Residual near-end noise of a periodically twisted pair

A differential pair that runs beside a switching neighbour picks up noise along its whole length. Exchanging its two wires at regular intervals reverses the sign of the pickup. Contributions from different positions reach the near end with different attenuation and phase, however, so a residue remains. For weak coupling, matched ends and an even number N of equal segments in a length L, the near-end noise relative to that of the untwisted pair is

ρ = tanh(gL/(2N)), with g = 2γ.   (1)

Here γ is the complex propagation constant of a pair, and the factor 2 in g counts the trip out and back. The ratio of noise amplitudes is the modulus |ρ|.

1. Model and conventions

Signals vary as exp(jωt), with j² = −1 and ω = 2πf. The coordinate x runs from the driven, near end at x = 0 to the far end at x = L. Pair 1 is the straight aggressor and pair 2 is the victim. Each is described by one differential voltage V and one loop current I, counted positive towards larger x. Common-mode signals are left out of the model.

The two pairs have the same series impedance z = r + jωℓ and shunt admittance y = jωc per unit length, with r, ℓ and c positive. They are coupled by z_m = jωℓ_m and y_m = jωc_m, where ℓ_m and c_m are the mutual inductance and capacitance per unit length between the differential signals.

A twist is an ideal crossing of zero length at which the victim's wires exchange tracks. The victim's voltage is measured from one named wire to its partner, so V₂ and I₂ are continuous there. The crossing leaves z and y unchanged and reverses both mutual terms. We describe this by a sign s(x), equal to +1 on the first segment and alternating from one segment to the next. Each segment has length d = L/N, and there are N − 1 crossings. The untwisted pair has s = +1 throughout.

The telegrapher equations are

dV₁/dx = −z I₁ − s z_m I₂,   dI₁/dx = −y V₁ + s y_m V₂,
dV₂/dx = −z I₂ − s z_m I₁,   dI₂/dx = −y V₂ + s y_m V₁.   (2)

An uncoupled pair has the propagation constant γ = √(zy) = α + jβ, with the root chosen so that α > 0. Its characteristic impedance is Z₀ = z/γ = γ/y. The coupling is measured by the dimensionless numbers

k_z = z_m/z,   k_y = y_m/y,   κ = (k_z + k_y)/2.   (3)

Weak coupling means that we keep terms of first order in k_z and k_y at fixed γL and N. We take κ ≠ 0.

All four ends are terminated in Z₀, which is complex, at the working frequency. The driver launches a wave of amplitude V₀ into the aggressor. The boundary conditions are

V₁ + Z₀I₁ = 2V₀ and V₂ + Z₀I₂ = 0 at x = 0,
V₁ = Z₀I₁ and V₂ = Z₀I₂ at x = L.   (4)

The near-end noise is V₂(0). We call it V_U for the untwisted pair and V_T for the twisted pair, so that ρ = V_T/V_U. Finally, q = exp(−gd) is the round-trip factor of one segment. Since α > 0, we have |q| < 1.

2. First derivation: adding the waves launched along the victim

This route treats every slice of the victim as a small source and adds the waves that arrive at the near end.

To zeroth order in the coupling the aggressor is a matched line and carries a single wave,

V₁(x) = V₀ exp(−γx),   I₁(x) = V₁(x)/Z₀.

By (2), the coupling in a slice of width dx makes the victim's voltage jump by −s z_m I₁ dx and its current jump by s y_m V₁ dx. The slice responds by launching a forward wave of voltage v_f and a backward wave of voltage v_b. These carry the currents v_f/Z₀ and −v_b/Z₀. Equating the differences across the slice to the two jumps gives

v_f − v_b = −s (z_m/Z₀) V₁ dx,
v_f + v_b = s y_m Z₀ V₁ dx.

Subtract the first equation from the second. Because z_m/Z₀ = γk_z and y_m Z₀ = γk_y, the backward wave is

v_b = (1/2)(z_m/Z₀ + y_m Z₀) s V₁ dx = γκ s V₁ dx.   (5)

The forward wave is absorbed at the far end. The backward wave travels the distance x to the near end, gains a second factor exp(−γx), and is absorbed there. Adding all slices gives

V₂(0) = V₀ (κ/2) g ∫₀ᴸ s(x) exp(−gx) dx.   (6)

The weight exp(−gx), with g = 2γ, is the product of the outward trip on the aggressor and the return trip on the victim.

For the untwisted pair, s = 1 and the integral gives

V_U = V₀ (κ/2) [1 − exp(−gL)] = V₀ (κ/2)(1 − qᴺ).   (7)

For the twisted pair, number the segments n = 0, 1, …, N − 1. Segment n extends from nd to (n + 1)d and has the sign (−1)ⁿ. The integral of g exp(−gx) over it is qⁿ(1 − q). The segments therefore form a geometric series with ratio −q:

V_T = V₀ (κ/2)(1 − q) Σₙ (−q)ⁿ = V₀ (κ/2)(1 − q) [1 − (−q)ᴺ]/(1 + q).   (8)

For even N we have (−q)ᴺ = qᴺ, and the square bracket equals the factor 1 − qᴺ in (7). This factor is nonzero because |q| < 1, and it cancels in the ratio:

ρ = (1 − q)/(1 + q).   (9)

Multiplying numerator and denominator by exp(gd/2) turns them into 2 sinh(gd/2) and 2 cosh(gd/2). Hence ρ = tanh(gd/2) = tanh(gL/(2N)), which is (1).

3. Second derivation: normal modes and a periodic impedance

This route decouples the two pairs and obtains the noise from the input impedances of two separate lines.

Form the sum mode V₊ = V₁ + V₂ and the difference mode V₋ = V₁ − V₂, and likewise for the currents. Adding and subtracting the equations (2) gives

dV±/dx = −z (1 ± s k_z) I±,   dI±/dx = −y (1 ∓ s k_y) V±.   (10)

By (4), each mode is driven by the same incident wave V₀ through Z₀ and ends in Z₀. Let W = V/I be the impedance of a mode looking towards the far end. At the near end the mode voltage is V₀(1 + Γ), with the reflection coefficient Γ = [W(0) − Z₀]/[W(0) + Z₀]. Since V₂ = (V₊ − V₋)/2,

V₂(0) = V₀ (Γ₊ − Γ₋)/2.   (11)

Near-end noise is thus half the difference between two reflections.

Within a segment each mode sees a uniform line. Put σ = s for the sum mode and σ = −s for the difference mode. From (10), the characteristic impedance and propagation constant of the segment are

Z_σ = Z₀ √[(1 + σk_z)/(1 − σk_y)],
γ_σ = γ √[(1 + σk_z)(1 − σk_y)].   (12)

On such a line V = A exp(−γ_σ x) + B exp(γ_σ x), and Z_σ I is the same expression with B replaced by −B. It follows that (W − Z_σ)/(W + Z_σ) = (B/A) exp(2γ_σ x). The impedances at the near and far edges of a segment are therefore related by

(W_near − Z_σ)/(W_near + Z_σ) = exp(−2γ_σ d) (W_far − Z_σ)/(W_far + Z_σ).   (13)

W is continuous at a crossing, because V and I are. Starting from W = Z₀ at x = L, we can apply (13) segment by segment until we reach the driver.

Now take the coupling to be weak and write W = Z₀(1 + u). To first order, (12) gives Z_σ = Z₀(1 + σκ), and each fraction in (13) becomes (u − σκ)/2. These fractions are already of first order, so the exponential can be replaced by its zeroth-order value q. The result is

u_near = q u_far + (1 − q) σκ.   (14)

The starting value is u = 0. The two modes have opposite σ everywhere, so their values of u are opposite. With Γ = u(0)/2, equation (11) becomes V₂(0) = V₀ u(0)/2, where u now refers to the sum mode.

For the untwisted pair σ = +1 in every segment. The step (14) has the fixed point u = κ, and each segment multiplies the distance from that point by q. After N segments, u(0) − κ = qᴺ(0 − κ), so u(0) = κ(1 − qᴺ).

For the twisted pair with even N, the line consists of N/2 identical periods. Going towards the driver, each period presents a segment with σ = −1 and then one with σ = +1. Two applications of (14) give the map

u → q [q u − (1 − q)κ] + (1 − q)κ = q²u + (1 − q)²κ.

Its fixed point is

u* = κ (1 − q)²/(1 − q²) = κ tanh(gd/2).   (15)

To first order, Z₀(1 + u*) is the impedance that reproduces itself through one period, and so it acts as the characteristic impedance of the periodic line. Each period multiplies the distance from u* by q². After N/2 periods, u(0) = u*(1 − qᴺ). The two noise voltages are

V_U = V₀ (κ/2)(1 − qᴺ),   V_T = V₀ (u*/2)(1 − qᴺ).   (16)

Their ratio is u*/κ = tanh(gL/(2N)), which is again (1). In this picture twisting changes the relative impedance mismatch of each mode from κ to κρ, and leaves the length factor 1 − qᴺ as it was.

4. What each route assumes

Both routes rest on the linear equations (2) at one frequency, with differential signals, ideal crossings and the same magnitude of coupling in every segment. Both use the matched terminations (4), first order in the coupling, and an even number of equal segments. They use these premises at different points.

The first route assumes weak coupling from the outset: the aggressor is undisturbed, and a wave launched on the victim is not coupled again. Matching ensures that the aggressor carries a single wave and that each backward wave arrives once.

It does not need identical pairs. Give the pairs the constants γ₁, Z₁ and γ₂, Z₂, and match each to its own impedance. The coefficient in (5) becomes (z_m/Z₁ + y_m Z₂)/2, which cancels in the ratio, and (1) holds with g = γ₁ + γ₂.

Nor does it need periodicity before the summation, so (6) holds for any placement of the crossings. Even N enters in the last step. For odd N the bracket in (8) is 1 + qᴺ, and the ratio becomes tanh(gL/(2N))/tanh(gL/2). This tends to 1/N as g → 0, the share of one uncancelled segment.

The second route assumes identical pairs with identical terminations from the outset, because this symmetry separates the sum and difference modes. It also uses constant parameters within each segment. Even N enters as the requirement that the line hold a whole number of periods.

It does not need weak coupling until (14), so (11) to (13) give the noise at finite coupling as well. Reversing the signs of both k_z and k_y exchanges Γ₊ and Γ₋. By (11) the noise is then an odd function of the coupling and has no second-order term. Relative corrections to (1) therefore have no term of first order in the coupling.

5. Short and long segments

The argument in (1) is gL/(2N) = γd, and tanh(γd) = γd − (γd)³/3 + …. For electrically short segments,

ρ ≈ gL/(2N) = γL/N, when |γd| ≪ 1.   (17)

This condition concerns one segment, whatever the total length. In this limit doubling N halves the residue. If also r ≫ ωℓ, then |γ| ≈ √(ωrc) and |ρ| ≈ d √(ωrc), which grows as the square root of frequency.

For segments of any length, separating γ into α and β gives

|ρ|² = [cosh(2αd) − cos(2βd)]/[cosh(2αd) + cos(2βd)].   (18)

Twisting lowers the near-end noise when cos(2βd) > 0 and raises it when cos(2βd) < 0. With the wavelength λ = 2π/β, every segment length below λ/8 gives a reduction. At d = λ/4, equation (18) gives |ρ| = coth(αd) > 1. The round trip through one segment then reverses the phase, which undoes the sign reversal of the twist.

6. A copper bus with two segments at 1 GHz

Take a model of a differential copper bus of length 2 mm, with one crossing at its midpoint and V₀ = 1 V. The line constants are assumed round values, and the results belong to this model:

loop resistance r = 20 Ω/mm
inductance ℓ = 0.5 nH/mm
capacitance c = 0.1 pF/mm
mutual inductance ℓ_m = 0.025 nH/mm
mutual capacitance c_m = 0.005 pF/mm

At 1 GHz these give α = 0.0733 mm⁻¹, β = 0.0857 rad/mm and Z₀ = (136 − j117) Ω. The coupling has |k_z| = 0.00776 and |k_y| = 0.0500. The segment length of 1 mm lies below λ/8 = 9.16 mm, so the twist reduces the noise.

The plot below shows |ρ| from (1) and its short-segment value |γ|d from (17) against the segment length d, for these line constants at 1 GHz and a line of any even number of segments. The two agree for short segments, but the full result bends away and crosses the untwisted level |ρ| = 1 at d = λ/8. Between λ/8 and λ/4 twisting raises the noise, and at d = λ/4 = 18.3 mm the ratio is coth(αd) = 1.15.

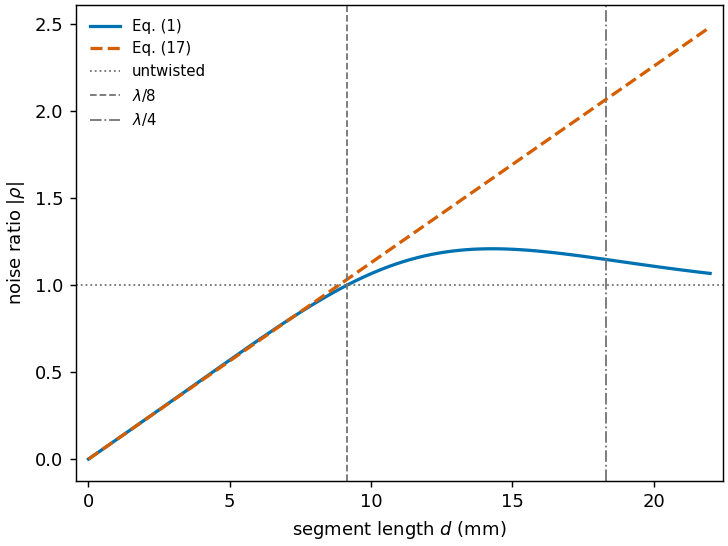

Equation (7) gives |V_U| = 5.04 mV, and the single crossing lowers this to |V_T| = 0.568 mV. For two segments and for finer divisions of the same bus, (1) and (17) give the following, with the reduction defined as −20 log₁₀|ρ|:

N = 2: |ρ| = 0.1129, short-segment value 0.1128, reduction 18.9 dB
N = 4: |ρ| = 0.05640, short-segment value 0.05639, reduction 25.0 dB
N = 8: |ρ| = 0.02820, short-segment value 0.02820, reduction 31.0 dB

The second route measures the effect of the weak-coupling premise. Evaluating (11) to (13) for N = 2 without expansion gives a complex ratio that differs from (1) by a relative amount of 2.8 × 10⁻⁵.

The first route measures the effect of unequal segments. Move the single crossing to x = L/2 + Δ. The integral in (6) becomes [1 − 2 exp(−g(L/2 + Δ)) + exp(−gL)]/g, and division by the untwisted integral gives

ρ = tanh(gL/4) + [1 − exp(−gΔ)]/sinh(gL/2).   (19)

As g → 0 the first term vanishes and the second tends to 2Δ/L, so a misplaced crossing leaves a residue that persists at low frequency. In the model bus at 1 GHz, a shift of 0.05 mm towards the far end raises |ρ| from 0.113 to 0.150.